# Appendix: Linear-cascade sputter yield for caesium ions on a germanium-like target

## Problem

A beam of singly charged caesium ions strikes a flat target at normal incidence with a kinetic energy of 5000 eV per ion. The target is a model: a random monatomic medium whose atoms have the mass and the atomic number of germanium, and whose remaining parameters are assumed. Its composition is taken as unchanged by the implanted caesium. The sputter yield $Y$ is the mean number of target atoms that leave per incident ion, counted in all charge states.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| ion energy at the surface | $E$ | 5000 eV | given |
| ion mass | $M_1$ | 132.905 amu | given |
| target-atom mass | $M_2$ | 72.630 amu | given |
| atomic numbers | $Z_1,\ Z_2$ | 55, 32 | given |
| ion current density | $J$ | 1 A/m² | given |
| upper edge of the energy window | $W$ | 10 eV | given |
| half-angle of the acceptance cone | $\Theta$ | 30° | given |
| planar surface barrier | $U_0$ | 4 eV | assumed |
| low-energy scattering constant | $C_0$ | 1.8 Å² | assumed |
| surface deposition factor | $\alpha$ | 0.2 | assumed |
| ion scattering constant | $\lambda$ | 1.3 | assumed |

Find

1. the yield formula for an isotropic linear cascade under a planar barrier;
2. the nuclear stopping cross-section $S_n(E)$ of the ion;
3. the yield and the number of atoms removed per unit area and time;
4. the fraction of the sputtered atoms that leave with energy below $W$ and within the angle $\Theta$ of the surface normal;
5. the yield at an ion energy of 10000 eV, with $\alpha$ unchanged.

## Premises and conventions

Moving atoms collide with atoms at rest, and not with each other; this makes the cascade linear. Collisions are binary and elastic, and no energy is spent on bulk binding. A slow target atom of energy $E'$ transfers an energy $T$ to another target atom with the differential cross-section

$$d\sigma = C_0\,\frac{dT}{T},\qquad 0<T<E'. $$

The number density of the target is $N$. The depth $x$ is measured inward from the surface at $x=0$. The function $F_D(x)$ is the mean energy per ion and per unit depth that ends up in slow cascade atoms. At the surface it is written as

$$F_D(0)=\alpha N S_n(E),$$

which defines the dimensionless factor $\alpha$. Directions of slow atoms are isotropic, and their path lengths are short compared with the depth over which $F_D$ varies. The outward current at $x=0$ is taken from the cascade in an infinite medium.

An atom inside the target with energy $E_0$ and angle $\theta_0$ to the outward normal escapes if

$$E_0\cos^2\theta_0>U_0.$$

Its momentum parallel to the surface is conserved, and the barrier removes the energy $U_0$ from its normal motion.

## Solution

### 1. The yield formula

**Path length of slow atoms.** Let one target atom start with energy $\mathcal E$. Let $\varphi(E_0)\,dE_0$ be the mean path length travelled by all atoms of its cascade, the starting atom included, while their energies lie between $E_0$ and $E_0+dE_0$. The unit of $\varphi$ is length per energy.

Follow the sum $\sum_i E_i^s$ over the moving atoms, with $s>1$. It starts at $\mathcal E^s$. It tends to zero, because the total energy stays $\mathcal E$ and

$$\sum_i E_i^s\le \mathcal E\,(\max_i E_i)^{s-1},$$

while the largest energy tends to zero as the collisions go on. A collision replaces the energy $E'$ by the pair $E'-T$ and $T$. Along a path $d\ell$ there are on average $N\,d\sigma\,d\ell$ such collisions. The total loss of the sum therefore obeys

$$\mathcal E^s=NC_0\int_0^{\mathcal E}dE'\,\varphi(E')\int_0^{E'}\frac{dT}{T}\left[E'^s-(E'-T)^s-T^s\right].$$

With $T=tE'$ the inner integral becomes $E'^s g(s)$, where

$$g(s)=\int_0^1\frac{1-(1-t)^s-t^s}{t}\,dt=\psi(s+1)+\gamma_E-\frac1s=\psi(s)+\gamma_E .$$

Here $\psi$ is the digamma function and $\gamma_E$ is Euler's constant. Hence

$$\int_0^{\mathcal E}\varphi(E')E'^s\,dE'=\frac{\mathcal E^s}{NC_0\,g(s)}.$$

The left side is a Mellin transform. Its inverse, with $c>1$, is

$$\varphi(E_0)=\frac{1}{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{\mathcal E^s E_0^{-s-1}}{NC_0\,g(s)}\,ds .$$

For $E_0<\mathcal E$ the contour is moved to the left, and the zeros of $g$ give the terms of $\varphi$. The series

$$g(s)=\sum_{k=0}^{\infty}\left(\frac1{k+1}-\frac1{k+s}\right)$$

has an imaginary part equal to $\operatorname{Im}s\sum_k|k+s|^{-2}$, so all zeros are real. For $s>0$ the function $g$ increases, and its zero there is $s=1$. The slope at this zero is $g'(1)=\psi'(1)=\pi^2/6$. The residue gives

$$\varphi(E_0)=\frac{6}{\pi^2}\,\frac{\mathcal E}{NC_0E_0^2}\qquad(E_0\ll\mathcal E).$$

The next zero lies at a negative $s$. Its term, divided by the first, falls as $(E_0/\mathcal E)^p$ with $p$ = 1.57, so the first term dominates as $E_0/\mathcal E\to0$.

**Check by energy flow.** All the energy $\mathcal E$ must pass from atoms above a chosen energy $E_0$ to atoms below it. In a collision at $E'>E_0$, the struck atom ends below $E_0$ if $T<E_0$, and the striking atom does so if $T>E'-E_0$. The energy passed, weighted with the cross-section, is

$$C_0\left[\int_0^{E_0}dT+\int_{E'-E_0}^{E'}\frac{E'-T}{T}\,dT\right]=-C_0E'\ln\left(1-\frac{E_0}{E'}\right).$$

Set $\varphi=A/E'^2$ and $y=E_0/E'$. In the limit $E_0\ll\mathcal E$ the flow is

$$\mathcal E=NC_0A\int_0^1\frac{-\ln(1-y)}{y}\,dy=\frac{\pi^2}{6}NC_0A,$$

which gives the same coefficient $A$.

**From one atom to the ion's cascade.** The ion and the fast recoils pass their energy to target atoms that start with energies $\mathcal E_i$. These energies are taken to be well above the energies $E_0$ of interest, yet low enough for the cross-section $C_0\,dT/T$ to hold. Each such atom contributes in proportion to $\mathcal E_i$, and the sum of the $\mathcal E_i$ in a layer $dx$ is $F_D(x)\,dx$. The path length per unit depth and unit energy is thus

$$\Phi(x,E_0)=\frac{6}{\pi^2}\,\frac{F_D(x)}{NC_0E_0^2}.$$

**Current through the surface.** An atom moving at $\mu=\cos\theta_0$ travels the path $dx/\mu$ while it crosses a layer $dx$. The number of crossings is therefore the path length per unit depth times $\mu$. Isotropy gives the share $d\mu/2$ to each interval of $\mu$. With the escape condition $\mu>\sqrt{U_0/E_0}$,

$$Y=\int_{U_0}^{\infty}dE_0\,\Phi(0,E_0)\int_{\sqrt{U_0/E_0}}^{1}\frac{\mu\,d\mu}{2}
=\int_{U_0}^{\infty}dE_0\,\Phi(0,E_0)\,\frac14\left(1-\frac{U_0}{E_0}\right).$$

Here the low-energy form of $\Phi$ is continued to infinite $E_0$. The remaining integral is

$$\int_{U_0}^{\infty}\frac{dE_0}{4E_0^2}\left(1-\frac{U_0}{E_0}\right)=\frac14\left(\frac1{U_0}-\frac1{2U_0}\right)=\frac1{8U_0}.$$

Therefore

$$Y=\frac{3F_D(0)}{4\pi^2NC_0U_0},\qquad\text{and with } F_D(0)=\alpha NS_n:\qquad \boxed{Y=\frac{3}{4\pi^2}\,\frac{\alpha S_n(E)}{C_0U_0}}$$

The density $N$ has cancelled. Since $S_n$ has the unit eV Å², $C_0$ the unit Å² and $U_0$ the unit eV, the yield is a pure number. For the assumed $C_0$ the prefactor is

$3/(4\pi^2C_0)$ = 0.0422 Å⁻².

### 2. The nuclear stopping cross-section

The fast ion needs a scattering law of its own. The model uses a power law with the Thomas–Fermi screening length

$$a=\left(\frac{9\pi^2}{128}\right)^{1/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $a_0$ is the Bohr radius. The reduced energy and the largest energy transfer are

$$\varepsilon=\frac{aM_2E}{(M_1+M_2)Z_1Z_2\,e^2/(4\pi\epsilon_0)},\qquad T_m=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .$$

The assumed differential cross-section of the ion, with $\tau=T/T_m$ between 0 and 1, is

$$d\sigma_1=\frac{\pi a^2}{2}\,\lambda\,\varepsilon^{-2/3}\,\tau^{-4/3}\,d\tau .$$

The stopping cross-section is the mean energy transfer weighted with $d\sigma_1$:

$$S_n=\int T\,d\sigma_1=\frac{\pi a^2}{2}\lambda\,\varepsilon^{-2/3}T_m\int_0^1\tau^{-1/3}d\tau=\frac{3\pi}{4}\,\lambda a^2T_m\,\varepsilon^{-2/3},$$

because the last integral equals 3/2. The data give

- $a$ = 0.0946 Å,
- $\varepsilon$ = 0.00659,
- $T_m$ = 4570 eV.

Insertion with units yields

$S_n=(3\pi/4)\,\times$ 1.3 × (0.0946 Å)² × 4570 eV × (0.00659)$^{-2/3}$ = 3560 eV Å².

### 3. Yield and removal rate

The boxed formula gives

$Y$ = 0.0422 Å⁻² × 0.2 × 3560 eV Å² / (4 eV) = 7.52 atoms per ion.

Each ion carries one elementary charge $e$, so $J/e$ ions arrive per unit area and time. The number of target atoms removed per unit area and time is

$$R=\frac{YJ}{e},$$

with the value $R$ = 4.69 × 10¹⁹ m⁻² s⁻¹. Here A/m² divided by C gives m⁻² s⁻¹, as required.

The yield and the rate are results of the model. They vary as $\alpha\lambda/(C_0U_0)$ when the assumed parameters are changed.

### 4. Fraction inside the energy window and the cone

Let $E_1$ and $\theta_1$ be the energy and the angle to the normal after escape, and $\mu_1=\cos\theta_1$. The barrier gives

$$E_0=E_1+U_0,\qquad E_0\mu^2=E_1\mu_1^2+U_0 .$$

At fixed energy the second relation yields $E_0\,\mu\,d\mu=E_1\,\mu_1\,d\mu_1$. The integrand of the yield then becomes

$$\frac{d^2Y}{dE_1\,d\mu_1}=\frac{6}{\pi^2}\,\frac{F_D(0)}{NC_0}\,\frac{E_1\mu_1}{2(E_1+U_0)^3}
=Y\,\frac{2U_0E_1}{(E_1+U_0)^3}\,2\mu_1 .$$

The second form follows from the yield found in part 1. The distribution is a product of an energy factor and an angle factor, each with unit integral. The energy factor has its maximum where $E_1+U_0=3E_1$, so the most probable energy is

$E_1=U_0/2$ = 2 eV.

The fraction below $W$ is

$$f_E=\int_0^W\frac{2U_0E_1}{(E_1+U_0)^3}\,dE_1=\left(\frac{W}{W+U_0}\right)^2,$$

and the fraction inside the cone is

$$f_\Theta=\int_{\cos\Theta}^1 2\mu_1\,d\mu_1=\sin^2\Theta .$$

The data give $f_E$ = 51.0 % and $f_\Theta$ = 25 %. The product form lets the two fractions be multiplied:

$f_Ef_\Theta$ = 12.8 %, or $Yf_Ef_\Theta$ = 0.959 atoms per ion.

The same energy integral measures the part of the yield that comes from the high-energy tail. Above an emission energy of 200 eV the share is $1-[W_2/(W_2+U_0)]^2$, where $W_2$ is this energy; its value is 3.88 %. This is the share that the formula assigns to the tail.

The maximum of the energy factor becomes lower and moves to higher emission energy as the surface barrier rises. The curves show $2U_0E_1/(E_1+U_0)^3$ for the assumed barrier $U_0$ = 4 eV and for one lower and one higher value. The area under each curve to the left of the line at $W$ = 10 eV is the fraction $f_E$ for that barrier.

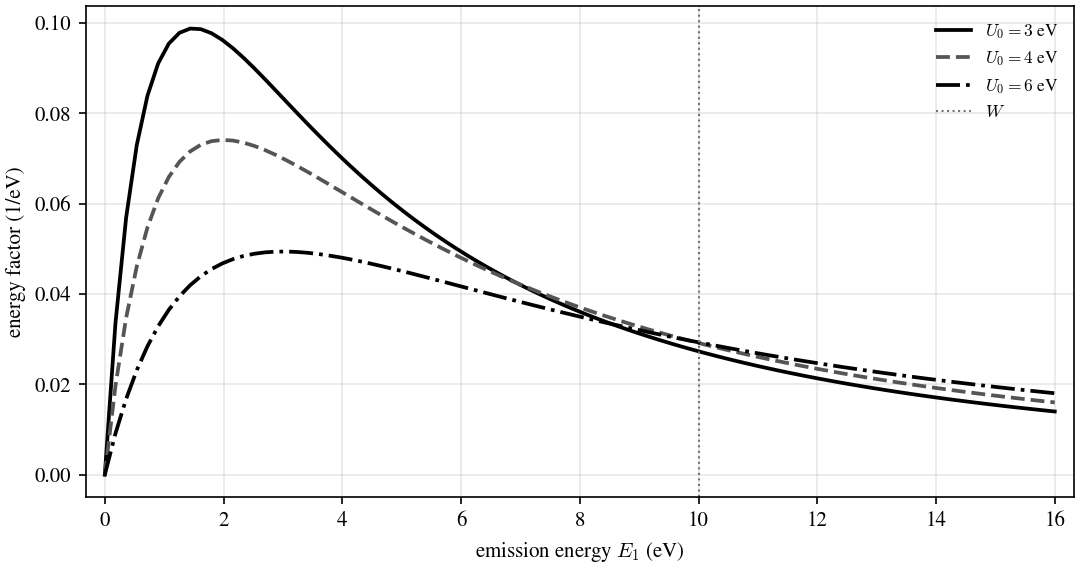

### 5. Yield at the second ion energy

Since $T_m\propto E$ and $\varepsilon\propto E$, the stopping cross-section obeys

$$S_n\propto E\,E^{-2/3}=E^{1/3}.$$

With $\alpha$, $C_0$ and $U_0$ fixed, the yield has the same dependence. At 10000 eV it is

$Y$ = 7.52 × (10000 eV / 5000 eV)$^{1/3}$ = 9.47 atoms per ion.

## Results

| Quantity | Value |
|---|---|
| stopping cross-section $S_n$ | 3560 eV Å² |
| sputter yield $Y$ | 7.52 atoms per ion |
| removal rate $R$ | 4.69 × 10¹⁹ m⁻² s⁻¹ |
| accepted fraction $f_Ef_\Theta$ | 12.8 % |
| yield at 10000 eV | 9.47 atoms per ion |